\section*{Atomic fluorine in a delivery tube: limits and scaling}

\subsection*{1. The balance}

F atoms made upstream from SF$_6$ enter a stainless steel tube of radius $R$. Premises: steady plug flow at constant speed $u$, constant temperature, no loss in the gas, and a constant probability $\gamma$ that an atom striking the wall is lost. The mean thermal speed is $v=\sqrt{8k_BT/(\pi m)}$.

\textbf{Predict:} which area loses atoms, and which carries them?

Take $n$ radially uniform and $\gamma\ll1$. The wall is struck at the rate $nv/4$ per unit area, so a slice of tube gives
\begin{equation}
\pi R^2u\,\frac{dn}{dz}=-2\pi R\,\frac{\gamma v}{4}\,n .
\end{equation}
Integration yields
\begin{equation}
n(z)=n(0)\,e^{-z/L},\qquad L=\frac{2Ru}{\gamma v}.
\end{equation}

\textbf{Predict:} does doubling $\gamma$ halve the surviving fraction? It squares it, because the exponent doubles.

\subsection*{2. Which groups can matter?}

To find the limits, restore diffusion with a constant coefficient $D$, and let the wall remove a net flux $J=kn$. Near the wall, let the angular distribution be proportional to $1+3Jc/(nv)$, where $c$ is the cosine of the angle to the outward normal. The flux striking the wall is then $nv/4+J/2$. Setting $J=\gamma(nv/4+J/2)$ gives
\begin{equation}
k=\frac{\gamma v}{4(1-\gamma/2)} .
\end{equation}

The decay rate $\kappa$ depends on $R,u,D,k$. \textbf{Predict:} how many dimensionless groups do these five quantities form?

Two dimensions, length and time, leave three groups:
\begin{equation}
K=\kappa R,\qquad \mathrm{Pe}=\frac{uR}{D},\qquad \mathrm{Bi}=\frac{kR}{D}.
\end{equation}
Take a long tube whose inlet profile is the lowest radial mode, $n\propto J_0(\mu r/R)\,e^{-\kappa z}$. The transport equation and the wall condition require
\begin{equation}
K^2+\mathrm{Pe}\,K=\mu^2,\qquad \mu J_1(\mu)=\mathrm{Bi}\,J_0(\mu),
\end{equation}
with $K>0$ and $\mu$ the smallest positive root.

\subsection*{3. Limits and first corrections}

\textbf{Predict:} does slow radial diffusion raise or lower the loss?

For small $\mathrm{Bi}$, $\mu J_1/J_0=\mu^2/2+\mu^4/16+\dots$, so $\mu^2=2\mathrm{Bi}(1-\mathrm{Bi}/4+\dots)$. For large $\mathrm{Bi}$, expansion about the first zero $j$ of $J_0$ gives $\mu=j(1-1/\mathrm{Bi}+\dots)$. The quadratic gives $K=(\mu^2/\mathrm{Pe})(1-\mu^2/\mathrm{Pe}^2+\dots)$ for $\mathrm{Pe}\gg\mu$ and $K=\mu-\mathrm{Pe}/2+\dots$ for $\mathrm{Pe}\ll\mu$. Three regimes follow.

\begin{enumerate}
\item Wall-limited, $\mathrm{Bi}\ll1$ and $\mathrm{Pe}^2\gg2\mathrm{Bi}$:
\begin{equation}
\kappa=\frac1L\left(1+\frac{\gamma}{2}-\frac{\mathrm{Bi}}{4}-\frac{2\mathrm{Bi}}{\mathrm{Pe}^2}+\dots\right).
\end{equation}
Slow radial diffusion lowers the loss: it depletes the gas beside the wall.
\item Limited by radial diffusion, $\mathrm{Bi}\gg1$ and $\mathrm{Pe}\gg j$:
\begin{equation}
\kappa=\frac{j^2D}{uR^2}\left(1-\frac{2}{\mathrm{Bi}}-\frac{j^2}{\mathrm{Pe}^2}+\dots\right).
\end{equation}
\item Spread by axial diffusion, $\mathrm{Bi}\ll1$ and $\mathrm{Pe}^2\ll2\mathrm{Bi}$:
\begin{equation}
\kappa=\sqrt{\frac{2k}{RD}}\left(1-\frac{\mathrm{Bi}}{8}\right)-\frac{u}{2D}+\dots
\end{equation}
\end{enumerate}

\subsection*{4. One parameter at a time}

\textbf{Predict:} as $R$ grows, in what order do the regimes appear?

Hold the other parameters fixed, and place each crossover where leading terms are equal. Regimes 1 and 2 meet at $2\mathrm{Bi}=j^2$, and regimes 1 and 3 at $\mathrm{Pe}^2=2\mathrm{Bi}$.

\begin{center}
\begin{tabular}{lll}
Raised & Regimes & Crossovers \\ \hline
$\gamma$ or $v$ (through $k$) & $1\to2$, if $\mathrm{Pe}\gg j$ & $k=j^2D/(2R)$ \\
$R$ & $3\to1\to2$, if $k\ll u$ & $2kD/u^2$;\; $j^2D/(2k)$ \\
$D$ & $2\to1\to3$, if $k\ll u$ & $2kR/j^2$;\; $Ru^2/(2k)$ \\
$u$ & $3\to1$, if $\mathrm{Bi}\ll1$ & $\sqrt{2kD/R}$
\end{tabular}
\end{center}

For distance, the lost fraction is $\kappa z(1-\kappa z/2+\dots)$ when $\kappa z\ll1$ and $1-e^{-\kappa z}$ tends to 1 when $\kappa z\gg1$; the leading terms meet at $z=1/\kappa$. A relative error $\delta$ in $\kappa$ multiplies the predicted density by $e^{-\delta\kappa z}$, so a long tube needs $|\delta|\kappa z\ll1$.

\subsection*{5. Numbers for a model steel tube}

Given: $T=$ 300~K, $m=$ 19~amu, $R=$ 2~cm, tube length 1~m and $u=$ 10~m/s. Assumed: $\gamma=$ 0.001 and $D=$ 200~cm$^2$/s for F in the feed gas. The results belong to this model.

\textbf{Predict:} is the tube longer or shorter than $L$?

The thermal speed is 578~m/s and $L=$ 0.692~m, so the tube is longer. The simple law delivers 23.6\,\% of the atoms.

Here $\mathrm{Bi}=$ 0.145 and $\mathrm{Pe}=$ 10. Solving both conditions of Section 2 numerically raises the delivered fraction to 24.9\,\%.

With the other parameters held, the crossovers from regime 1 to regime 2 lie at $\gamma=$ 0.0198, at $R=$ 40.0~cm and, on lowering $D$, at 10.0~cm$^2$/s. The crossover to regime 3 on slowing the flow lies at $u=$ 0.538~m/s.

\textbf{Predict:} does the decay rate keep rising in proportion to $\gamma$ as the wall becomes more reactive? The figure shows $\kappa$ against $\gamma$ from the numerical solution and from the leading terms of regimes 1 and 2, with $T=$ 300~K, $R=$ 2~cm, $u=$ 10~m/s and $D=$ 200~cm$^2$/s held fixed. The solution follows $1/L$ at small $\gamma$, bends away from it around the crossover at $\gamma=$ 0.0198, and levels off just below the radial diffusion limit $j^2D/(uR^2)$.

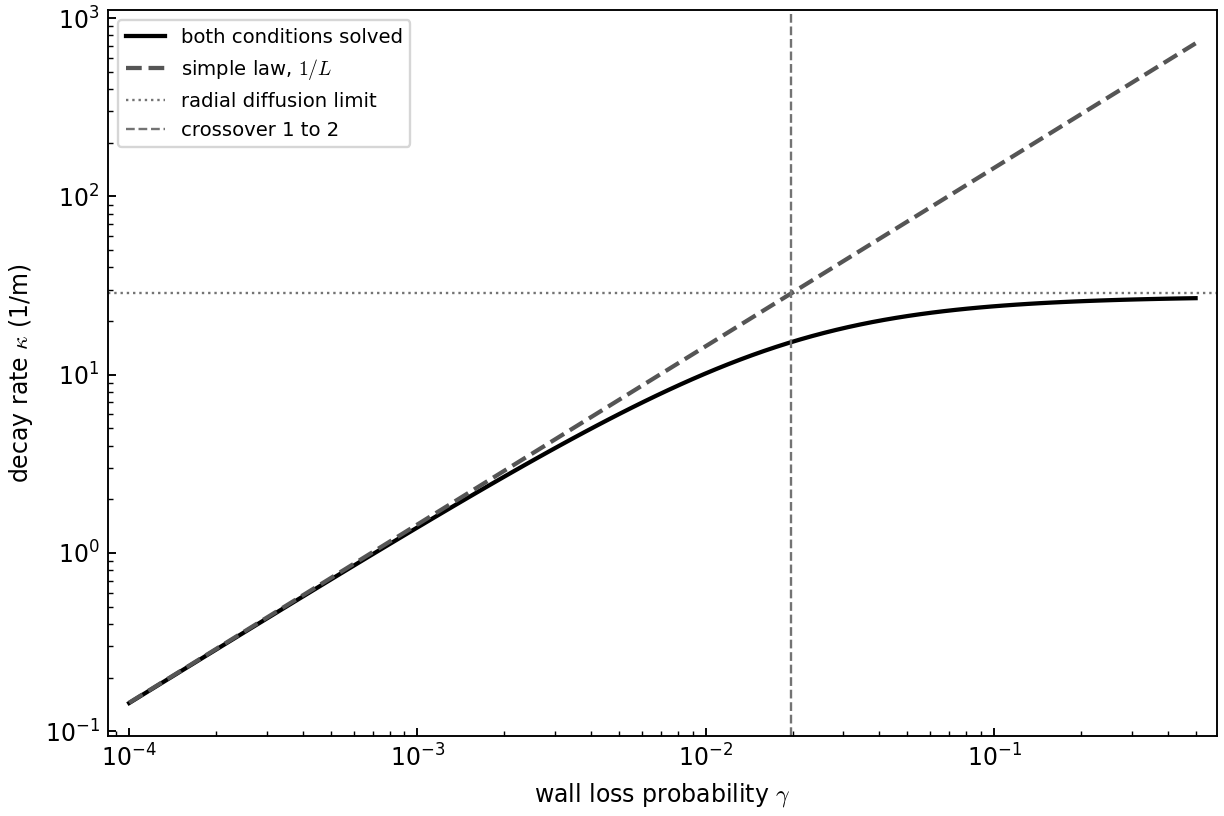

\textbf{Predict:} can a narrower tube reach regime 3 here?

Diffusion requires a mean free path $\lambda\ll R$. With the kinetic relation $D=v\lambda/3$, the tube has $\lambda=$ 0.104~mm, less than $R/100$. At the crossover $R=2kD/u^2$, however,
\begin{equation}
\frac{\lambda}{R}=\frac{3u^2}{2kv},
\end{equation}
which equals 1.79. The crossover therefore lies outside the diffusion premise. The same ratio arises at $D=Ru^2/(2k)$, so that crossover is excluded too.